# Lucky-electron gate current and substrate current

**Conventions.** I write $q>0$ for the elementary charge, $F$ for the magnitude of the field along the channel, and $E$ for the electron's kinetic energy above the conduction-band edge. The barrier $\phi_b$ and the ionization threshold $\phi_i$ are energies. Currents are magnitudes.

**Model.** Electrons run along the Si/SiO2 interface towards the drain. The mean free path between collisions is $\lambda$. Each flight starts at rest and follows the field. A subset of the collisions, with mean free path $\lambda_r$, redirects the electron elastically and isotropically. An electron that crosses the barrier reaches the gate. At a distance $x$ upstream of the drain end,

$$F(x)=E_m e^{-x/\ell},\qquad 0\le x<\infty .$$

## Problem 1: the lucky flight

Find the probability that an electron reaches a point of field $F$ with energy of at least $E$, and its form for a slowly varying field.

**Solution.** I let the flight start a distance $d$ upstream of the point. The field at distance $x'$ upstream of the point is $Fe^{-x'/\ell}$, so the energy gained is

$$E=qF\int_0^d e^{-x'/\ell}dx'=qF\ell\left(1-e^{-d/\ell}\right).$$

The chance of no collision over $d$ is $e^{-d/\lambda}$. Eliminating $d$ for $E<qF\ell$ gives

$$P(E)=\left(1-\frac{E}{qF\ell}\right)^{\ell/\lambda}\;\longrightarrow\; e^{-E/(q\lambda F)}\qquad(\ell\to\infty).$$

From here on I use the limit, with $F$ taken at the point of collision. This is the local-field premise. The energy at a collision then has the density

$$-\frac{dP}{dE}=\frac{1}{q\lambda F}\,e^{-E/(q\lambda F)} .$$

## Problem 2: redirection over the barrier

An electron of energy $E>\phi_b$ is redirected isotropically. It crosses if it moves towards the oxide and its normal kinetic energy $E\cos^2\theta$ exceeds $\phi_b$. Find the probability.

**Solution.** The allowed directions fill a cone with $\cos\theta_m=\sqrt{\phi_b/E}$. Its share of the full solid angle is

$$p_r(E)=\frac12\int_0^{\theta_m}\sin\theta\,d\theta=\frac12\left(1-\sqrt{\frac{\phi_b}{E}}\right).$$

With $E=\phi_b(1+u)$, the first order in $u$ is

$$p_r(E)\approx\frac{u}{4}=\frac{E-\phi_b}{4\phi_b}.$$

## Problem 3: emission per redirecting collision

Combine the two probabilities at a fixed field.

**Solution.** I weight the linear form of $p_r$ with the energy density of Problem 1:

$$p(F)=\int_{\phi_b}^{\infty}\frac{E-\phi_b}{4\phi_b}\,\frac{e^{-E/(q\lambda F)}}{q\lambda F}\,dE .$$

The substitution $E=\phi_b+q\lambda F\,t$ leaves $\int_0^\infty t e^{-t}dt=1$, so

$$p(F)=\frac{q\lambda F}{4\phi_b}\,e^{-\phi_b/(q\lambda F)} .$$

The mean excess energy $q\lambda F$ supplies the prefactor. The linear form of $p_r$ therefore belongs to the regime $q\lambda F\ll\phi_b$.

## Problem 4: the gate current

Sum the emission along the channel, with the channel current held at $I_d$.

**Solution.** An electron makes $dx/\lambda_r$ redirecting collisions in $dx$. With $|dx|=\ell\,dF/F$,

$$\frac{I_g}{I_d}=\int_0^\infty\frac{dx}{\lambda_r}\,p(F(x))=\frac{q\lambda\ell}{4\phi_b\lambda_r}\int_0^{E_m}e^{-\phi_b/(q\lambda F)}\,dF .$$

The factor $F$ in $p(F)$ has cancelled the $1/F$ from $dx$. I set $F=E_m/(1+v)$ and define

$$z_b=\frac{\phi_b}{q\lambda E_m},\qquad K_n(z)=\int_0^\infty\frac{e^{-zv}}{(1+v)^n}\,dv .$$

Then

$$\frac{I_g}{I_d}=\frac{\ell}{4\lambda_r}\,\frac{e^{-z_b}}{z_b}\,K_2(z_b).$$

For $v>0$, $1-nv<(1+v)^{-n}<1$, which brackets the integral:

$$\frac1z\left(1-\frac nz\right)<K_n(z)<\frac1z .$$

At large $z_b$ this gives the closed form

$$\frac{I_g}{I_d}\approx\frac{\ell}{4\lambda_r}\left(\frac{q\lambda E_m}{\phi_b}\right)^2e^{-\phi_b/(q\lambda E_m)} .$$

One power of $q\lambda E_m/\phi_b$ comes from the narrow escape cone. The other comes from the short stretch of channel near the field peak.

## Problem 5: correlation with the substrate current

Let primary electrons create pairs at the rate $A\,e^{-\phi_i/(q\lambda F)}$ per unit length, with constant $A$, and let every hole created leave through the substrate. Relate $I_g$ to $I_{sub}$ as $E_m$ changes.

**Solution.** With $z_i=\phi_i/(q\lambda E_m)$, the same substitution gives

$$\frac{I_{sub}}{I_d}=A\ell\int_0^{E_m}e^{-\phi_i/(q\lambda F)}\frac{dF}{F}=A\ell\,e^{-z_i}K_1(z_i)\approx A\ell\,\frac{e^{-z_i}}{z_i}.$$

Since $z_b=(\phi_b/\phi_i)z_i$, I can eliminate the exponential between the two closed forms:

$$\frac{I_g}{I_d}\approx\frac{\ell}{4\lambda_r z_b^2}\left(\frac{z_i}{A\ell}\,\frac{I_{sub}}{I_d}\right)^{\phi_b/\phi_i}.$$

The remaining $z$ factors vary as $E_m^{\,2-\phi_b/\phi_i}$. If I hold them fixed, I get the power law

$$\frac{I_g}{I_d}\propto\left(\frac{I_{sub}}{I_d}\right)^{\phi_b/\phi_i}.$$

To find the slope with these factors included, I return to the integrals over $F$. Differentiating each with respect to its upper limit $E_m$ yields

$$\frac{d\ln(I_g/I_d)}{d\ln E_m}=\frac1{K_2(z_b)},\qquad \frac{d\ln(I_{sub}/I_d)}{d\ln E_m}=\frac1{K_1(z_i)} .$$

The local slope of the log-log plot is therefore

$$m=\frac{d\ln(I_g/I_d)}{d\ln(I_{sub}/I_d)}=\frac{K_1(z_i)}{K_2(z_b)}\;\longrightarrow\;\frac{\phi_b}{\phi_i}\qquad(q\lambda E_m\to0).$$

## Problem 6: numbers for Si/SiO2

Take $\phi_b$ = 3.1 eV and $\lambda$ = 9.2 nm. Evaluate both currents for a model high-voltage transistor at two peak fields, and test the power law.

**Solution.** I assume $\phi_i$ = 1.3 eV, $\lambda_r$ = 60 nm, $\ell$ = 5000 nm and $A$ = 10⁶ cm⁻¹. The two peak fields, 2 × 10⁵ V/cm and 1.8 × 10⁵ V/cm, are assumed too. Creating a pair costs at least the band gap, 1.12 eV for Si at 300 K (compiled value, Wing 2021), and the assumed threshold lies above it.

The integral forms of Problems 4 and 5 give:

| Quantity | First field | Second field |
|---|---|---|
| $E_m$ (V/cm) | 2 × 10⁵ | 1.8 × 10⁵ |
| $q\lambda E_m$ (eV) | 0.184 | 0.166 |
| $z_b$ | 16.8 | 18.7 |
| $I_{sub}/I_d$ | 0.0536 | 0.0223 |
| $I_g/I_d$, integral | 3.18 × 10⁻⁹ | 4.00 × 10⁻¹⁰ |
| $I_g/I_d$, closed form | 3.54 × 10⁻⁹ | 4.41 × 10⁻¹⁰ |
| Local slope $m$ | 2.35 | 2.36 |

The limiting exponent is $\phi_b/\phi_i$ = 2.38. Going from the first field to the second multiplies $I_{sub}/I_d$ by 0.415. The power law then predicts a factor of 0.123 for $I_g/I_d$, and the integrals give 0.126.

$E_m$ is varied in the plot of the integral forms of $I_{sub}/I_d$ and $I_g/I_d$, with $\phi_b$, $\phi_i$, $\lambda$, $\lambda_r$, $\ell$ and $A$ held at the values above. Both currents rise with the peak field, and on the logarithmic scale the gate current rises more steeply, as a local slope $m$ above 1 requires.

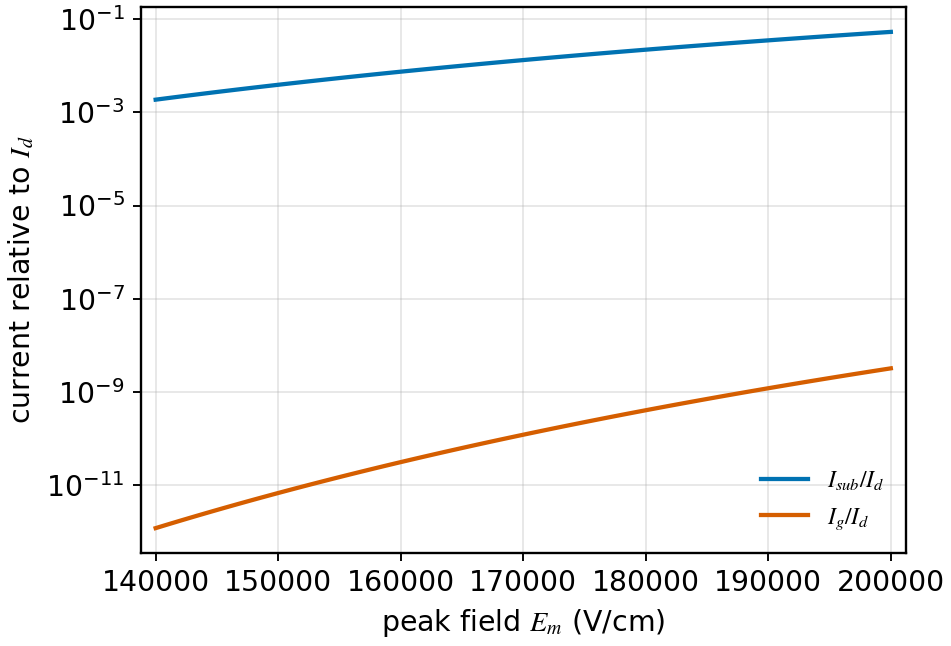

I check three premises at the first field:

- **Constant channel current.** $I_{sub}/I_d$ is below one tenth, which bounds the share of first-generation secondary electrons left out of $I_d$.
- **Local field.** At the drain end, the flight probability to $\phi_b$ from the full expression of Problem 1 is 0.766 times the exponential one.
- **Linear escape cone.** Using the full $p_r$ in Problem 3 multiplies $p(E_m)$ by

$$2z_b\int_0^\infty\left[1-\left(1+\frac{t}{z_b}\right)^{-1/2}\right]e^{-t}\,dt ,$$

which equals 0.922.

Both factors are below one, so each of these two approximations raises the calculated emission at the drain end. The currents belong to the model with its assumed parameters. The exponent $\phi_b/\phi_i$ needs only the two energies, because $\lambda$, $\lambda_r$, $\ell$ and $A$ drop out of it.